# Resolution limit of the inverse Laplace transform in DOSY and relaxometry

**Student:** Suppose the methyl signals of hexane and hexadecane overlap. Two diffusion coefficients still give two different exponentials. Why can't I invert the decay and read off both?

**Lecturer:** Let us fix the premises and find out when you can. First, each species diffuses freely and isotropically, without exchange. We use rectangular gradient pulses of duration $t_g$ and onset separation $t_d$, and vary their strength $g$. The Stejskal–Tanner law attenuates a species with diffusion coefficient $D$ by $e^{-bD}$, where $b=\gamma^2g^2t_g^2(t_d-t_g/3)$ and $\gamma$ is the gyromagnetic ratio. The signal of diffusion-ordered spectroscopy (DOSY) is then

$$S(b)=\int_0^\infty f(D)\,e^{-bD}\,dD+n(b), \tag{1}$$

where $f$ is the distribution of signal amplitude over $D$ and $n$ is noise. For relaxometry with exponential decays, read $b$ as time and $D$ as relaxation rate.

Second, the data cover all $b>0$, and the noise is white with zero mean:

$$\langle n(b)\,n(b')\rangle=P_N\,\delta(b-b').$$

**Student:** But I take discrete readings. What is my $P_N$?

**Lecturer:** Let them have equal spacing $\delta b$ and independent errors of standard deviation $\sigma$. The mean of $m$ readings has variance $\sigma^2/m$. White noise averaged over the same stretch $m\,\delta b$ has variance $P_N/(m\,\delta b)$. We match the two by setting $P_N=\sigma^2\delta b$.

## Diagonalising the kernel

**Student:** The Laplace transform is one-to-one. With data at every $b$, nothing should be lost.

**Lecturer:** We still need to know how strongly each feature of $f$ reaches the data. The kernel depends on the product $bD$, so choose a reference value $D_0$ and use logarithmic variables:

$$D=D_0e^{x},\qquad b=\frac{e^{-y}}{D_0},$$

$$F(x)=\sqrt D\,f(D),\qquad G(y)=\sqrt b\,S(b),\qquad N(y)=\sqrt b\,n(b).$$

**Student:** Those square roots look arbitrary.

**Lecturer:** They preserve the norms. Since $dD=D\,dx$, we have $\int F^2dx=\int f^2dD$, and likewise for the data. They also keep the noise white: $\delta(b-b')=\delta(y-y')/b$ gives $\langle N(y)N(y')\rangle=P_N\,\delta(y-y')$.

Multiply (1) by $\sqrt b$ and use $bD=e^{x-y}$:

$$G(y)=\int_{-\infty}^{\infty}k(x-y)\,F(x)\,dx+N(y),\qquad k(u)=\exp\!\left(\frac u2-e^{u}\right).$$

Define the Fourier transform by $\hat F(\omega)=\int F(x)e^{-i\omega x}dx$. In transforming $G$, put $y=x-u$, which factorises the double integral into $\hat F(\omega)$ times $\int k(u)e^{i\omega u}du$. The substitution $t=e^u$ turns this factor into Euler's integral:

$$\int_{-\infty}^{\infty}k(u)\,e^{i\omega u}du=\int_0^\infty t^{-1/2+i\omega}e^{-t}dt=\Gamma(\tfrac12+i\omega).$$

Hence

$$\hat G(\omega)=\Gamma(\tfrac12+i\omega)\,\hat F(\omega)+\hat N(\omega). \tag{2}$$

Different values of $\omega$ do not mix. In the original variables, the wave $F=e^{i\omega x}$ is proportional to the Mellin function $D^{-1/2+i\omega}$, which the kernel maps to $\Gamma(\tfrac12+i\omega)\,b^{-1/2-i\omega}$.

**Student:** Those functions cannot be normalised. How can they have singular values?

**Lecturer:** They form a continuous basis, as plane waves do. By Plancherel's theorem the Fourier transform preserves norms up to the same constant on both sides of (2). The singular value $s(\omega)$, the gain in norm at frequency $\omega$, is therefore the modulus of the multiplier. Apply the reflection formula $\Gamma(\zeta)\Gamma(1-\zeta)=\pi/\sin\pi\zeta$ at $\zeta=\tfrac12+i\omega$. The two gamma functions are complex conjugates, and $\sin(\pi/2+i\pi\omega)=\cosh\pi\omega$, so

$$s(\omega)=\left|\Gamma(\tfrac12+i\omega)\right|=\sqrt{\frac{\pi}{\cosh\pi\omega}}. \tag{3}$$

## The noise cutoff

**Student:** That never vanishes. I can divide (2) by the gamma function.

**Lecturer:** Then you divide the noise too, and its spectral density becomes $P_N/s^2=P_N\cosh(\pi\omega)/\pi$. In our convention a variance is the integral of the spectral density over $d\omega/2\pi$. Keeping $|\omega|<\omega_{\max}$ leaves, at each $x$, the noise variance

$$V=\int_{-\omega_{\max}}^{\omega_{\max}}\frac{P_N\cosh\pi\omega}{\pi}\,\frac{d\omega}{2\pi}=\frac{P_N\sinh\pi\omega_{\max}}{\pi^3}. \tag{4}$$

This diverges as $\omega_{\max}\to\infty$, so you have to stop somewhere.

**Student:** Where to stop must depend on the signal, which is the unknown.

**Lecturer:** That calls for a third premise: the fluctuations of $F$ about a constant mean are white, with spectral density $P_F$, and independent of the noise. Sharp lines provide such an ensemble. A line of amplitude $A$ at $D_j$ has $f=A\,\delta(D-D_j)$, and so

$$F=a\,\delta(x-x_j),\qquad a=\frac{A}{\sqrt{D_j}}.$$

Call $a$ its weight. For lines of weight $a$ placed independently at random, with mean number $\rho$ per unit of $x$, Campbell's theorem gives $P_F=\rho a^2$. We define the signal-to-noise ratio by

$$\mathrm{SNR}=\sqrt{\frac{P_F}{P_N}}=\frac{A}{\sigma}\sqrt{\frac{\rho}{D_j\,\delta b}}. \tag{5}$$

The fourth premise is the reconstruction rule: each frequency is either inverted or discarded, whichever gives the smaller mean-square error. Inverting costs an error density $P_N/s^2$, and discarding costs $P_F$. Since $s$ decreases with $|\omega|$, we keep the band in which $s(\omega)\,\mathrm{SNR}>1$. By (3), its edge satisfies

$$\boxed{\cosh\pi\omega_{\max}=\pi\,\mathrm{SNR}^2.} \tag{6}$$

The band exists provided $\pi\,\mathrm{SNR}^2>1$.

## Two neighbouring lines

**Student:** A cutoff in $\omega$ is not yet a statement about two peaks.

**Lecturer:** Transform the retained band back. Averaged over the noise, a single line becomes

$$\bar F(x)=\frac a\pi\int_0^{\omega_{\max}}\cos\omega(x-x_j)\,d\omega=a\,\frac{\sin\omega_{\max}(x-x_j)}{\pi(x-x_j)}.$$

Now take two lines of equal weight at $D_1>D_2$. With $D_0=\sqrt{D_1D_2}$ they lie at $x=\pm d/2$, where $d=\ln(D_1/D_2)$. Adding the two cosines gives

$$\bar F(x)=\frac{2a}{\pi}\int_0^{\omega_{\max}}\cos\frac{\omega d}{2}\,\cos\omega x\,d\omega. \tag{7}$$

We call the pair resolved if $\bar F$ has a local minimum at the midpoint $x=0$. The slope is

$$\bar F'(x)=-\frac{2a}{\pi}\int_0^{\omega_{\max}}\omega\,\cos\frac{\omega d}{2}\,\sin\omega x\,d\omega.$$

Suppose $d\le\pi/\omega_{\max}$. For $0<x\le\pi/\omega_{\max}$, both the cosine and the sine are positive inside the range of integration. The even function $\bar F$ then falls monotonically from the midpoint to beyond both lines, and there is a single peak. The pair is therefore resolved only if

$$\boxed{\frac{D_1}{D_2}>\exp\frac{\pi}{\omega_{\max}}.} \tag{8}$$

**Student:** You have shown that this is necessary. Is it sufficient?

**Lecturer:** No. Put $z=\omega_{\max}d/2$, differentiate once more and integrate twice by parts:

$$\bar F''(0)=-\frac{16a}{\pi d^3}\int_0^z t^2\cos t\,dt=-\frac{16a}{\pi d^3}\left[(z^2-2)\sin z+2z\cos z\right].$$

The bracket rises from zero up to $z=\pi/2$, then falls until $z=3\pi/2$, where it is negative. It has one root $z_0$ in between, at 2.082. A dip first appears beyond

$$\frac{D_1}{D_2}=\exp\frac{2z_0}{\omega_{\max}}, \tag{9}$$

where the logarithmic separation is 1.33 times that in (8).

## Counting components

**Student:** How many components fit between $D_{\min}$ and $D_{\max}$?

**Lecturer:** Adopt (8) as the criterion for every neighbouring pair. Each gap then takes more than one cell of width $\pi/\omega_{\max}$ in $x$. The number of cells in the window is

$$M=\frac{\omega_{\max}}{\pi}\ln\frac{D_{\max}}{D_{\min}}, \tag{10}$$

so at most $M+1$ lines fit. To solve (6), write $Y=\pi\,\mathrm{SNR}^2$ and use

$$\pi\omega_{\max}=\operatorname{arcosh}Y=\ln 2Y+\ln\frac{1+\sqrt{1-Y^{-2}}}{2}.$$

The last term tends to zero as $Y$ grows. For large SNR, therefore,

$$\boxed{M\simeq\frac{2}{\pi^2}\,\ln\!\left(\sqrt{2\pi}\,\mathrm{SNR}\right)\ln\frac{D_{\max}}{D_{\min}}.} \tag{11}$$

**Student:** Then I shall average more scans.

**Lecturer:** With independent scans, SNR grows as the square root of their number, so $M$ grows as its logarithm. Conversely, for a given ratio $D_1/D_2$, (6) and (8) demand

$$\mathrm{SNR}^2>\frac1\pi\cosh\frac{\pi^2}{\ln(D_1/D_2)}. \tag{12}$$

The onset of the dip follows from (9) in the same way, with $2\pi z_0$ in place of $\pi^2$.

## The overlapping methyl signals

**Student:** What does that mean for my two alkanes?

**Lecturer:** Take a model solution with assumed diffusion coefficients: $D_1$ is 2.0 × 10⁻⁹ m²/s for hexane and $D_2$ is 1.0 × 10⁻⁹ m²/s for hexadecane, a ratio of 2.0. Also assume a line density $\rho$ of 1 per unit of $\ln D$ for setting the cutoff. The results belong to this model.

Choose the composition so that the methyl amplitudes have the ratio $A_1/A_2=\sqrt{D_1/D_2}$, or 1.41, which makes the weights equal. Let the step $\delta b$ be 1.0 × 10⁷ s/m² and the window $D_{\max}/D_{\min}$ be 100. For three noise levels, (5), (6) and (8)–(10) give:

| $A_2/\sigma$ | SNR | $\omega_{\max}$ | Necessary ratio (8) | Ratio at onset of dip (9) | Cells $M$ |
|---|---|---|---|---|---|
| 10 | 100 | 3.52 | 2.44 | 3.27 | 5.16 |
| 100 | 1000 | 4.98 | 1.88 | 2.31 | 7.30 |
| 1000 | 10000 | 6.45 | 1.63 | 1.91 | 9.45 |

Each step down the table takes 100 times as many scans and adds 2.15 cells. Condition (12) requires an SNR above 493, and the dip begins at 4990. In the first row the two alkanes merge into one peak. In the second they pass the necessary condition, but the midpoint is still a maximum. In the third they are resolved.

The position $x=\ln(D/D_0)$ runs along the horizontal axis of the plot, which shows the noise-averaged profile (7) for the three rows, with $D_1/D_2$ fixed at 2.0 and the true line positions marked. Raising $A_2/\sigma$ from 10 to 100 narrows the single peak, and only the curve for 1000 has two maxima with a shallow dip between them. The oscillations on either side come from the sharp cutoff at $\omega_{\max}$ and are not further components.

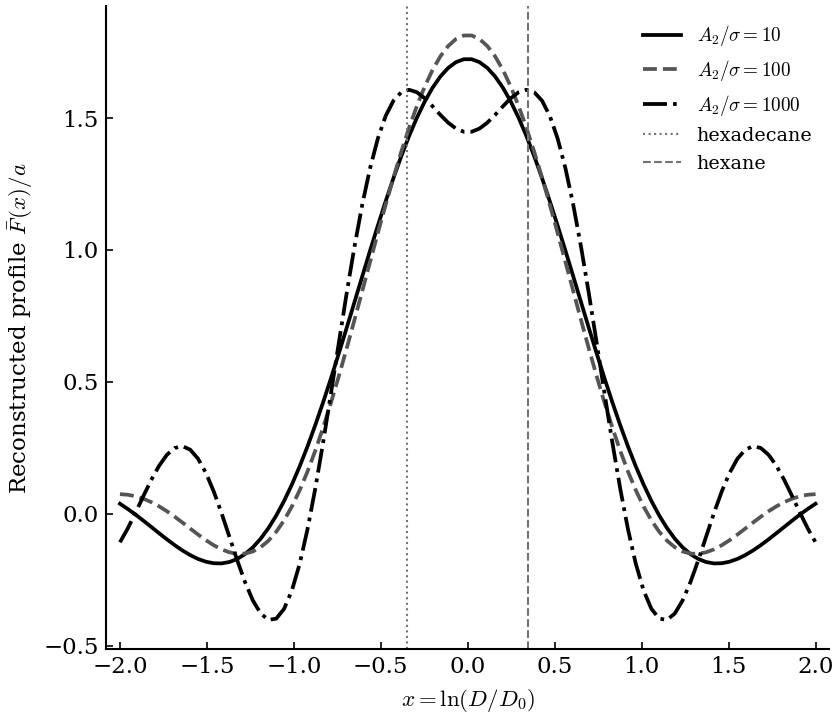

**Student:** Resolved in the noise average. How does the dip compare with the noise of one reconstruction?

**Lecturer:** For the third row, (7) puts the midpoint 0.16$\,a$ below the value at either line position. Equation (4), with $P_N=\rho a^2/\mathrm{SNR}^2$, gives a root-mean-square noise of 0.32$\,a$ at each point. So even when the hexadecane amplitude is 1000 times the noise of one reading, the dip between the two model methyl signals is shallower than the noise of the reconstruction.